**Question.** My model of an Fe/MgO/Fe junction has two identical electrodes with spin polarisation $P(T)=P_0(1-aT^{3/2})$ and an assumed $P_0$ of 0.8. What fraction of the Julliere ratio is lost on warming, and does a higher $P_0$ make that fraction larger? Can a very small model show it exactly?

**Answer.** To first order the fractional loss is $2aT^{3/2}/(1-P_0^2)$, and at equal $a$ and $T$ it grows with $P_0$. Two spin levels per electrode are enough to show this.

**The model**

Let the normalised densities of states for the two spins be

$$v=\tfrac12\begin{pmatrix}1+P_0\\1-P_0\end{pmatrix},\qquad 0<P_0<1.$$

Represent thermal disorder by exchanging the spin labels with probability $x/2$:

$$u=Mv,\qquad M=\begin{pmatrix}1-x/2&x/2\\x/2&1-x/2\end{pmatrix},\qquad x=aT^{3/2},\quad 0<x<1.$$

The Bloch law enters as the premise for $x$. The eigenvalues of $M$ are $1$ for the sum of the two densities and $1-x$ for their difference. The total is therefore conserved, and $P=P_0(1-x)$.

Tunnelling conserves spin and has the same matrix element for both spins. Each conductance is then proportional to a sum of products of densities. Reversing one electrode swaps its two entries, so

$$G_P\propto u_1^2+u_2^2=\frac{1+P^2}{2},\qquad G_{AP}\propto 2u_1u_2=\frac{1-P^2}{2}.$$

With the ratio referred to the parallel resistance,

$$\mathcal R=\frac{R_{AP}-R_P}{R_P}=\frac{G_P}{G_{AP}}-1=\frac{2P^2}{1-P^2}.$$

**The exact loss**

Inserting $P=P_0(1-x)$ and dividing by the value at $x=0$ gives

$$L=1-\frac{\mathcal R(T)}{\mathcal R(0)}=\frac{x(2-x)}{1-P_0^2(1-x)^2}.$$

For small $x$ at fixed $P_0$, this becomes

$$L\simeq L_1=\frac{2x}{1-P_0^2}=\frac{2aT^{3/2}}{1-P_0^2},$$

which is the general first-order statement. The factor 2 comes from the two electrodes. The factor $1/(1-P_0^2)$ appears because the antiparallel conductance rises as $P$ falls.

The dependence on polarisation holds beyond first order. At fixed $x$, raising $P_0$ shrinks the denominator of $L$ and leaves its numerator unchanged, so $L$ increases.

**Numbers**

Write $a=T_B^{-3/2}$ with an assumed $T_B$ of 2000 K. For $P_0=$ 0.8 the model gives:

| $T$ (K) | $x$ | exact $L$ | first-order $L_1$ |
|---|---|---|---|
| 30 | 0.00184 | 0.0101 | 0.0102 |
| 100 | 0.0112 | 0.0594 | 0.0621 |
| 300 | 0.0581 | 0.261 | 0.323 |

At 300 K the ratio $\mathcal R$ has gone from 3.56 to 2.63. A second model junction with the same $a$ but an assumed $P_0$ of 0.4 has an exact loss of 0.131 at that temperature, smaller than the 0.261 above.

**Comparison with the first-order law**

The two losses are related by

$$\frac{L_1}{L}=\frac{2}{2-x}\left[1+\frac{P_0^2\,x(2-x)}{1-P_0^2}\right].$$

Both factors exceed 1, so the linear formula overestimates the loss in this model. It becomes accurate when $x\ll 2$ and $2P_0^2x\ll 1-P_0^2$. The second condition tightens as $P_0$ approaches 1: high polarisation increases the fractional loss and also narrows the temperature range of the linear law.

At $P_0=$ 0.8 the first-order loss pulls clearly away from the exact one on warming, while at $P_0=$ 0.4 the two stay close together up to 300 K. The curves show $L$ and $L_1$ against $T$ for these two polarisations, with $T_B$ held at 2000 K.

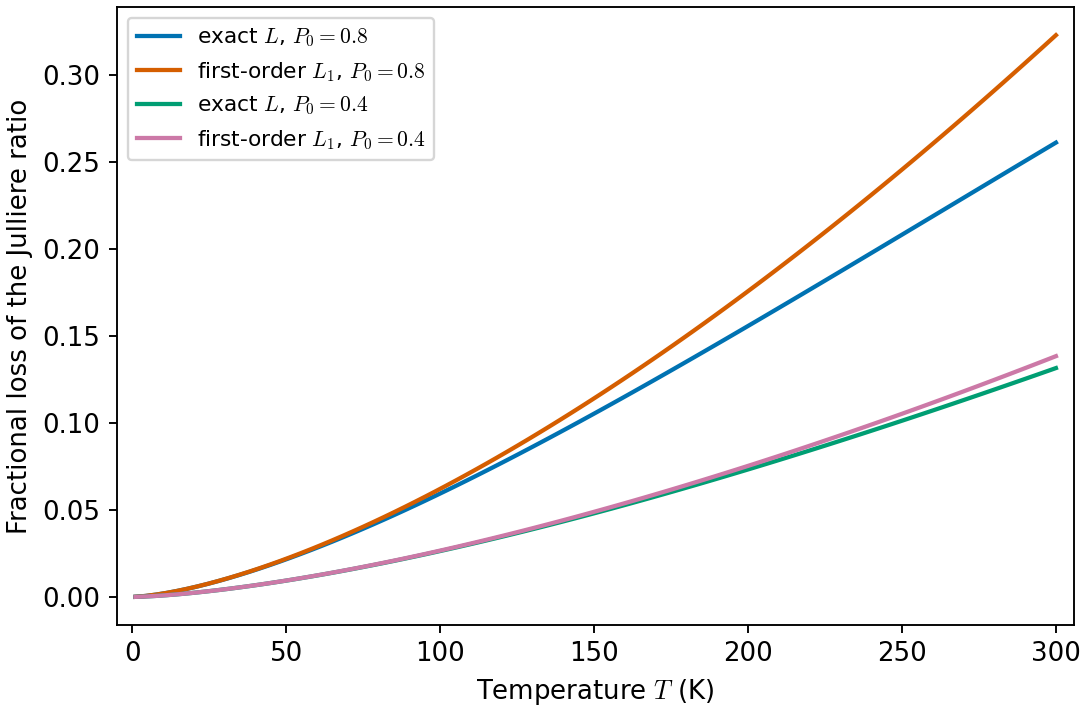

